Pseudopotential and frozen-core terms in the F12 intermediate B

A semilocal pseudopotential does not commute with the correlation factor. In the intermediate B it therefore stays between the two correlation factors, together with the exchange operator of all occupied orbitals, frozen ones included. The operator identity is equation (10). In an atom, the resolution of the identity (RI) for the pseudopotential term ends at the finite angular momenta given in (13).

1. Premises and conventions

Atomic units are used and all operators are spin-free. Bold letters are vectors, and the same letters in ordinary type are their lengths. The brackets are {X,Y} = XY + YX and [X,Y] = XY − YX. In a two-electron expression, a label 1 or 2 names the electron acted on, and a one-electron operator without a label means the sum over both, as in F = F₁ + F₂.

Premise 1 (orbitals). Shells replaced by the pseudopotential have no orbitals in the calculation. Frozen-core orbitals, with index c, are doubly occupied but form no correlated pairs. Correlated orbitals carry the indexes i, j, i′, j′. The frozen and correlated orbitals together are the occupied orbitals φ_o, with occupation numbers n_o. They are orthonormal and have finite kinetic energy. The ket |ij⟩ is the product φ_i(𝐫₁)φ_j(𝐫₂).

Premise 2 (Fock operator). For one electron the spin-averaged Fock operator is

F = T + V_loc + W + J − K.   (1)

Here T = −½∇². The multiplicative potential V_loc contains the attraction of the ionic core and the local part of the pseudopotential. The Coulomb operator J multiplies by the potential of the density Σ_o n_o|φ_o|². The exchange operator has the kernel

K(𝐫,𝐫′) = Σ_o (n_o/2) φ_o(𝐫) φ_o*(𝐫′) / |𝐫 − 𝐫′|.

Premise 3 (pseudopotential). The nonlocal part of the pseudopotential is semilocal about the origin:

W = Σ_(l ≤ l_max) U_l(r) Π_l,   Π_l = Σ_m |lm⟩⟨lm|.   (2)

The projector Π_l acts on the angles, through the normalised spherical harmonics Y_lm. The functions U_l are real and bounded, and U_l = 0 is understood for l > l_max. By the addition theorem, W has the kernel

W(𝐫,𝐫′) = [δ(r − r′)/r²] Σ_l U_l(r) (2l + 1) P_l(cos θ)/(4π),

where P_l is a Legendre polynomial and θ is the angle between 𝐫 and 𝐫′.

Premise 4 (correlation factor). The factor f = f(r₁₂), with r₁₂ = |𝐫₁ − 𝐫₂|, is real, continuous and bounded, and so is its derivative f′ = df/dr₁₂. A cusp, f′(0) ≠ 0, is allowed.

The intermediate is defined by

B = ⟨ij| f Q F Q f |i′j′⟩,   Q = (1 − O₁)(1 − O₂) − E₁E₂.

The operator O projects on all occupied orbitals, frozen ones included, and E projects on the virtual orbitals of the orbital basis. With Z = 1 − Q we have QFQ = F − ZF − FZ + ZFZ. The three terms with Z keep the complete F of (1). The term to be reduced is the one without a projector:

B⁰ = ⟨ij| f F f |i′j′⟩.   (3)

With x the cosine of the angle between 𝐫₁ and 𝐫₂, the multipole expansion of f is

f = Σ_λ (2λ + 1) g_λ(r₁,r₂) P_λ(x) = 4π Σ_λμ g_λ(r₁,r₂) Y_λμ(1) Y_λμ*(2),   (4)

where g_λ = ½ ∫ f P_λ(x) dx over −1 ≤ x ≤ 1. Products of Legendre polynomials are expanded as

P_l₁ P_l₂ = Σ_l₃ C(l₁,l₂,l₃) P_l₃,   C(l₁,l₂,l₃) = (2l₃ + 1) (l₁ l₂ l₃; 0 0 0)²,

with a Wigner 3j symbol in the last bracket. The coefficient C is positive if |l₁ − l₂| ≤ l₃ ≤ l₁ + l₂ and l₁ + l₂ + l₃ is even, and zero otherwise. Setting x = 1 shows that its sum over l₃ is 1.

2. The kinetic energy and the local potentials

Take two pair functions ψ and χ, and write kinetic matrix elements as ⟨ψ|T₁|χ⟩ = ½ ∫ ∇₁ψ*·∇₁χ. The product rule gives

∇₁(fψ*)·∇₁(fχ) = |∇₁f|² ψ*χ + f ∇₁f·(ψ*∇₁χ + χ∇₁ψ*) + f² ∇₁ψ*·∇₁χ,

½ [∇₁ψ*·∇₁(f²χ) + ∇₁(f²ψ*)·∇₁χ] = f ∇₁f·(ψ*∇₁χ + χ∇₁ψ*) + f² ∇₁ψ*·∇₁χ.

Half the integral of the first line is ⟨ψ|fT₁f|χ⟩, and half the integral of the second is ⟨ψ|½{T₁,f²}|χ⟩. The lines differ by |∇₁f|²ψ*χ. Since ∇₁r₁₂ is a unit vector, |∇₁f|² = f′², and so

f T₁ f = ½ f′² + ½ {T₁, f²}.   (5)

No second derivative of f has been taken, so (5) holds for a factor with a cusp. Electron 2 gives the same equation, and the two terms ½f′² add to f′².

The operators V_loc and J are multiplicative and commute with f. Hence f(V_loc + J)f = ½{V_loc + J, f²}. Adding this to the kinetic terms of both electrons gives

f (T + V_loc + J) f = f′² + ½ {T + V_loc + J, f²}.   (6)

3. The nonlocal operators

For any operator Y, define the difference between the sandwiched product and the anticommutator:

D(Y) = f Y f − ½ {Y, f²} = ½ [f, [Y, f]].   (7)

The second form follows from [f,[Y,f]] = 2fYf − f²Y − Yf². Let Y act on electron 1 with the kernel Y(𝐫₁,𝐫₁′), and abbreviate f_a = f(|𝐫₁ − 𝐫₂|) and f_b = f(|𝐫₁′ − 𝐫₂|). Then fY₁f has the kernel f_a Y f_b, and the anticommutator term has the kernel ½(f_a² + f_b²)Y. The kernel of D(Y₁) is therefore

−½ Y(𝐫₁,𝐫₁′) (f_a − f_b)².

It vanishes for a multiplicative potential, whose kernel is confined to 𝐫₁ = 𝐫₁′.

Pseudopotential. The kernel of W₁ forces r₁ = r₁′ but connects different directions on that sphere. Two such points lie at different distances from a general 𝐫₂, so f_a − f_b need not vanish.

To see the failure to commute explicitly, take a pair function ψ that depends on the lengths r₁ and r₂ alone. Then W₁ψ = U₀(r₁)ψ. In fψ, the term λ of (4) has angular momentum λ on electron 1, so W₁ multiplies it by U_λ(r₁). Subtracting fW₁ψ from W₁fψ gives

[W₁, f] ψ = Σ_λ (2λ + 1) [U_λ(r₁) − U₀(r₁)] g_λ P_λ(x) ψ.   (8)

The Legendre polynomials are orthogonal, so this is nonzero as soon as one product (U_λ − U₀)g_λψ is nonzero. The factor f moves amplitude between angular momentum channels, and W assigns a different potential to each channel. The step that led to (6) for V_loc is thus not available for W.

Frozen core. Freezing an orbital removes it from the list of correlated pairs and leaves the sums in J and K unchanged. The core part of J is multiplicative and is already contained in (6). The exchange operator splits as

K = K_core + K_val,   K_core(𝐫,𝐫′) = Σ_c φ_c(𝐫) φ_c*(𝐫′) / |𝐫 − 𝐫′|,   (9)

where K_val is the sum over the correlated orbitals. Both kernels connect different points, so both parts must stay between the factors f. Shells replaced by the pseudopotential contribute to neither part, because they have no orbitals.

The expectation value ⟨ψ|f K_core,1 f|ψ⟩ is a sum of Coulomb self-interactions of the densities φ_c* f ψ at fixed 𝐫₂, integrated over 𝐫₂. The Coulomb kernel is positive definite, so the term −fK_core f cannot raise a diagonal element of B⁰.

4. The operator identity

Adding f(W − K)f to both sides of (6) gives, under Premises 1 to 4,

f F f = f′² + ½ {T + V_loc + J, f²} + f (W − K_core − K_val) f.   (10)

By (1), the operator in the anticommutator equals F + K − W, with the same K, core included. Substituting this and using (7) gives the equivalent form

f F f = f′² + ½ {F, f²} + D(W) − D(K_core) − D(K_val).   (11)

If W is treated as a local potential, B⁰ loses the matrix element of D(W). If the core is left out of K both in F + K − W and in the last term of (10), while F itself is kept, B⁰ loses the matrix element of −D(K_core).

5. Where the RI ends in an atom

Premise 5 (atom). The nucleus is at the origin, and each occupied orbital is a real radial function R_o(r), common to its shell, times a spherical harmonic of degree l_o. The frozen shells are full. The largest l among the correlated orbitals is called L_occ. The RI functions α, β, σ are orthonormal, have definite l and m about the nucleus, and are radially complete for each l included.

Resolving the identity on both sides of W₁ for electron 1, and once for electron 2, gives

⟨ij| f W₁ f |i′j′⟩ = Σ_αβσ ⟨ij|f|ασ⟩ ⟨α|W|β⟩ ⟨βσ|f|i′j′⟩.   (12)

Every factor is now a one-electron or two-electron integral. Three selection rules limit the sum.

Step 1. By (2), ⟨α|W|β⟩ vanishes unless l_α = l_β ≤ l_max.

Step 2. Insert (4) into ⟨ij|f|ασ⟩. The angular integral of electron 1 contains three spherical harmonics, of degrees l_i, λ and l_α. The triangle rule requires λ ≤ l_i + l_α, and by Step 1 this is at most l_i + l_max.

Step 3. The angular integral of electron 2 contains the degrees l_j, λ and l_σ. The triangle rule requires l_σ ≤ λ + l_j, and by Step 2 this is at most l_max + l_i + l_j. The factor ⟨βσ|f|i′j′⟩ gives the same condition with i′ and j′.

Both conditions on σ must hold, so the sum (12) ends at

electron 1:  l_α = l_β ≤ l_max,
electron 2:  l_σ ≤ l_max + min(l_i + l_j, l_i′ + l_j′) ≤ l_max + 2L_occ.   (13)

No property of the g_λ was used, so (13) holds for every f allowed by Premise 4. Frozen orbitals do not appear in (12), so their angular momenta do not enter the bound. For W₂ the electrons exchange roles. A single RI basis that reaches l_max + 2L_occ therefore covers both terms.

Core exchange has no counterpart of Step 1. Summed over m, a full shell c has the exchange kernel

(2l_c + 1) R_c(r) R_c(r′) P_l_c(cos θ) / (4π|𝐫 − 𝐫′|).

Insert the Laplace expansion 1/|𝐫 − 𝐫′| = Σ_k (r_<^k / r_>^(k+1)) P_k(cos θ), where r_< and r_> are the smaller and the larger of r and r′. Expanding the product of the two Legendre polynomials brings the kernel to the form Σ_l K_l(r,r′)(2l + 1)P_l(cos θ)/(4π), with

K_l(r,r′) = R_c(r) R_c(r′) Σ_k C(l,k,l_c) r_<^k / r_>^(k+1).   (14)

No term of this sum is negative, and the term k = l + l_c is positive. Core exchange thus acts in every channel l, and the argument for (13) does not extend to it.

6. Shell averages, and the bound is reached

Let ⟨X⟩ denote the diagonal element ⟨ij|X|ij⟩ averaged over m_i and m_j. Let w_L be the part of ⟨fW₁f⟩ that comes from l_σ = L in (12). By radial completeness, w_L = ⟨f W₁ Π_L,2 f⟩.

Insert (4) for both factors f. The orthogonality of the 3j symbols gives, for electron 1,

Σ_(m,m_i) ⟨lm|Y_λμ|l_i m_i⟩ ⟨lm|Y_λ′μ′|l_i m_i⟩* = δ_λλ′ δ_μμ′ (2l_i + 1) C(l_i,λ,l)/(4π).

Electron 2 gives the same expression with l_j and L. The two factors 1/(4π) cancel the (4π)² from (4), the average removes (2l_i + 1)(2l_j + 1), and the sum over μ supplies 2λ + 1. What remains is

w_L = Σ_(l ≤ l_max) Σ_λ (2λ + 1) C(l_i,λ,l) C(l_j,λ,L) I_lλ,   (15)

I_lλ = ∫∫ R_i(r₁)² R_j(r₂)² U_l(r₁) g_λ(r₁,r₂)² r₁² r₂² dr₁ dr₂.

For L = l_max + l_i + l_j a single term survives, with l = l_max and λ = l_max + l_i. Both of its coefficients C are positive. Its radial integral is nonzero if U_l keeps one sign and the integrand does not vanish identically. With l_i = l_j = L_occ, such a case reaches both limits in (13), so they cannot be lowered in general.

The averages can also be written without an RI. Summing over m_i and m_j with the addition theorem gives, for Y = W or K_core,

⟨f Y₁ f⟩ = ∫∫ [R_i(r) R_i(r′) P_l_i(cos θ)/(4π)] Y(𝐫,𝐫′) M_j(𝐫,𝐫′) d³r d³r′,   (16)

M_j(𝐫,𝐫′) = ∫ [R_j(r₂)²/(4π)] f(|𝐫 − 𝐫₂|) f(|𝐫′ − 𝐫₂|) d³r₂.

In the anticommutator both factors f stand at the same point, so M_j is replaced by the radial function h_j(r) = M_j(𝐫,𝐫). A radial function does not change angular momentum, and the channel l = l_i is selected. For one frozen shell,

⟨½{W₁, f²}⟩ = ∫ R_i(r)² U_l_i(r) h_j(r) r² dr,
⟨½{K_core,1, f²}⟩ = ∫∫ R_i(r) h_j(r) K_l_i(r,r′) R_i(r′) r² r′² dr dr′.   (17)

7. Numerical illustration: a model of the Au 5d6s shell

The pseudopotential stands for the shells from 1s to 4f and for 5s. The 5p⁶ shell is frozen and 5d¹⁰6s¹ is correlated, so L_occ = 2. All functional forms and parameters below are assumed, and the results belong to this model.

• The radial functions are R = N r^l exp(−a r²), with N² = 2(2a)^(l+3/2)/Γ(l + 3/2). The exponents are a_s = 0.06, a_p = 0.9 and a_d = 0.7 bohr⁻². The three shells are orthogonal because their l differ.

• The pseudopotential has l_max = 2 and U_l = A_l exp(−b r²), with b = 1.5 bohr⁻². The amplitudes are A₀ = 20, A₁ = 10 and A₂ = 2 hartree.

• The correlation factor is the dimensionless Gaussian f = exp(−γ r₁₂²), with γ = 0.5 bohr⁻².

For this factor, g_λ = exp[−γ(r₁² + r₂²)] i_λ(2γr₁r₂), where i_λ is the modified spherical Bessel function. Its square has the series

i_λ(z)² = Σ_(n ≥ λ) τ_λn (z/2)^(2n),   τ_λn = (π/4)(2n + 1)! / [(n − λ)! (n + λ + 1)! Γ(n + 3/2)²].

Put η₁ = 2a_i + b + 2γ and η₂ = 2a_j + 2γ, and write (y)_n = Γ(y + n)/Γ(y). Integrating term by term gives I_lλ = A_l G_λ, with

G_λ = (2a_i/η₁)^(l_i+3/2) (2a_j/η₂)^(l_j+3/2) Σ_n τ_λn (l_i + 3/2)_n (l_j + 3/2)_n (γ²/(η₁η₂))^n.   (18)

For (16) and (17), use 𝐭 = (𝐫 + 𝐫′)/2 and 𝐮 = 𝐫 − 𝐫′, a change of variables with unit Jacobian. Since |𝐫 − 𝐫₂|² + |𝐫′ − 𝐫₂|² = 2|𝐭 − 𝐫₂|² + u²/2, we have M_j = exp(−γu²/2) h_j(t). Completing the square in 𝐫₂ gives

h_j(t) = (2a_j/η₂)^(l_j+3/2) exp(−4a_jγt²/η₂) S_j,   (19)

with S_s = 1, S_d = 1 + 4y/3 + 4y²/15 and y = 4γ²t²/η₂.

The 5p shell brings the factor 𝐫·𝐫′ = t² − u²/4 into (16), and r² + r′² = 2t² + u²/2. After the angular integrations,

⟨f K_core,1 f⟩ = 3N_i²N_p² ∫∫ t² u (t² − u²/4) H_i h_j(t) exp[−(a_i + a_p)(2t² + u²/2) − γu²/2] dt du.   (20)

Both integrals run from 0 to ∞. The polynomial H_i is the average of (rr′)^l_i P_l_i(cos θ) over the direction of 𝐮, so H_s = 1 and H_d = t⁴ − 5t²u²/6 + u⁴/16.

The table lists the results of (15) and (17) to (20) in millihartree. In each column the first shell holds electron 1, on which W₁ and K_core,1 act.

Quantity | 5d, 5d | 5d, 6s | 6s, 5d
w₀ | 0.394 | 3.11 | 0.0317
w₁ | 4.68 | 2.81 | 2.45
w₂ | 14.0 | 0.623 | 40.6
w₃ | 7.00 | 0.0499 | 3.67
w₄ | 1.01 | 0.00134 | 0.0816
w₅ | 0.0508 | 0 | 0
w₆ | 8.08 × 10⁻⁴ | 0 | 0
w_L for L > 6 | 0 | 0 | 0
⟨fW₁f⟩ = Σ w_L | 27.14 | 6.590 | 46.78
⟨½{W₁,f²}⟩ | 20.20 | 4.829 | 54.49
⟨fK_core,1 f⟩ | 28.49 | 7.121 | 10.79
⟨½{K_core,1,f²}⟩ | 25.46 | 6.428 | 9.457

The 5d, 5d series ends at L = l_max + 2L_occ = 6, and the mixed series end at L = l_max + 2 = 4. The sums agree with (16), which uses no RI. An RI cut at l_max on both electrons would lose 29.7% of the 5d, 5d sum. The difference ⟨D(W₁)⟩ is positive with electron 1 in 5d and negative with electron 1 in 6s, so it has no fixed sign.

The sandwiched product ⟨fW₁f⟩ is compared with the anticommutator ⟨½{W₁,f²}⟩ in the figure, which shows their difference ⟨D(W₁)⟩ against γ for the three columns of the table, with the orbitals and the pseudopotential held fixed. The difference would be zero for a local potential, and here it tends to zero as γ → 0, where f becomes constant. The signs found at γ = 0.5 bohr⁻² hold over the whole range shown.

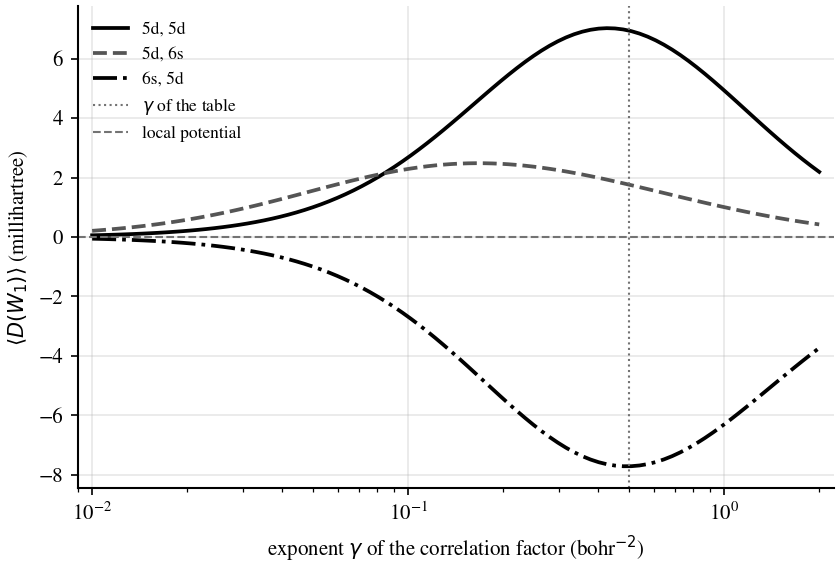

The operators of electron 2 are included by doubling the first column for a 5d5d pair, and by adding the two mixed columns for a 5d6s pair. The term f(W − K_core)f of (10) then contributes −2.70 millihartree to the averaged diagonal element of B⁰ for 5d5d, and 35.5 millihartree for 5d6s.

In the form (11), the pseudopotential term ⟨D(W)⟩ is 13.9 millihartree for 5d5d and −5.95 millihartree for 5d6s. The frozen-core term −⟨D(K_core)⟩ is −6.04 millihartree for 5d5d and −2.02 millihartree for 5d6s. These are the amounts that the model's B⁰ would lack if W and the core exchange were commuted through f.